# Bracketing a spin rotation with the Foldy–Wouthuysen expansion

An electron obeying the Dirac equation with $g=2$ sits in an idealized uniform electric field that rotates slowly. Its kinetic momentum has constant magnitude $P$ and turns at frequency $w$, with $\hbar w=0.01\,mc^2$. How far does its spin turn in one field period?

The Foldy–Wouthuysen method applies a unitary $U(t)$ that separates positive from negative energies in the Hamiltonian $H$. Two settings matter: whether the generator of motion includes $K=-i\hbar U\,dU^\dagger/dt$ besides $UHU^\dagger$, and where the expansion in $1/m$ stops.

## Two bounds

Use units $m=c=1$ and let $E=\sqrt{1+P^2}$. With zero scalar potential, $UHU^\dagger$ contains no spin operator here; the spin term sits entirely in $K$. For a slow field it gives the turn per period

$$\Phi=360^\circ f(x),\qquad f(x)=1-(1+x)^{-1/2},\qquad x=P^2 .$$

At $x=0$, $f=0$, $f'=\tfrac12$ and $f''=-\tfrac34$. For all $x\ge0$,

$$f''=-\tfrac34(1+x)^{-5/2}<0,\qquad f'''=\tfrac{15}{8}(1+x)^{-7/2}>0 .$$

Taylor's theorem with remainder therefore gives, for every $P>0$,

$$180^\circ P^2-135^\circ P^4<\Phi<180^\circ P^2 .$$

The upper bound is the first-term truncation; the lower bound includes the next term. Neither inequality requires the infinite series to converge. $\blacksquare$

## Testing the bounds

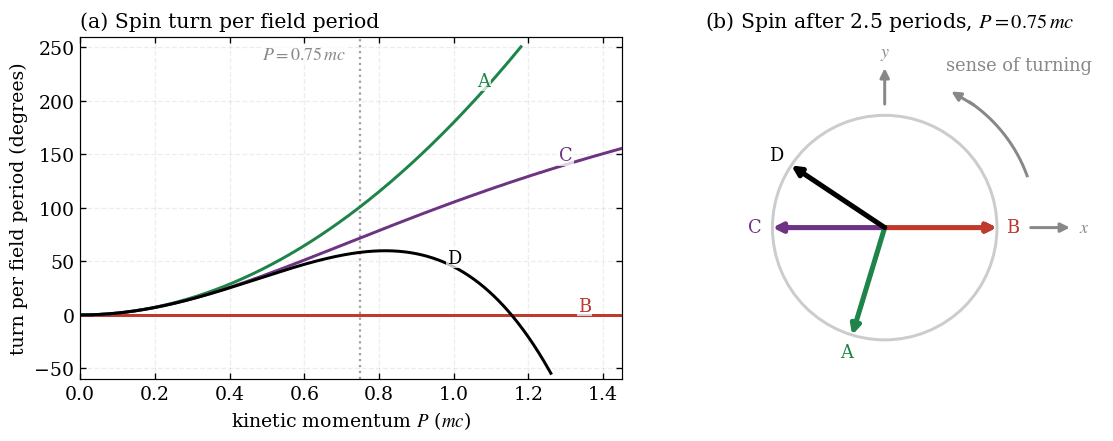

In panel (a), purple C is the full Dirac result, green A keeps one term and black D keeps two. Red B omits $K$. Purple stays between green and black, as proved.

The lower bound vanishes at $P=2/\sqrt3\approx1.15$, where black meets red. Beyond that point the two-term formula turns the spin backwards, while $\Phi$ remains positive because $E>1$.

Does the second term improve the answer? Compare the vertical gaps from purple to green and from purple to black. At $P=1$ the black curve is still closer. Move right until purple lies midway between them: there the advantage ends. The series diverges for every $P>1$, yet its second term still helps for a short stretch beyond that limit.

Panel (b) shows how the error accumulates. On the dotted line in (a), green lies about $30^\circ$ above purple. After 2.5 periods, the arrows should differ by

$$2.5\times30^\circ\approx75^\circ,$$

with green ahead in the marked sense of turning. Repeat the estimate with the black curve: its arrow must lag purple, by less than half as much.

The red arrow still points along $x$, where every spin started. Slowing the field would not rescue that setting: $K$ shrinks in proportion to $w$, but each period lengthens as $1/w$, leaving the turn per period essentially unchanged at fixed $P$.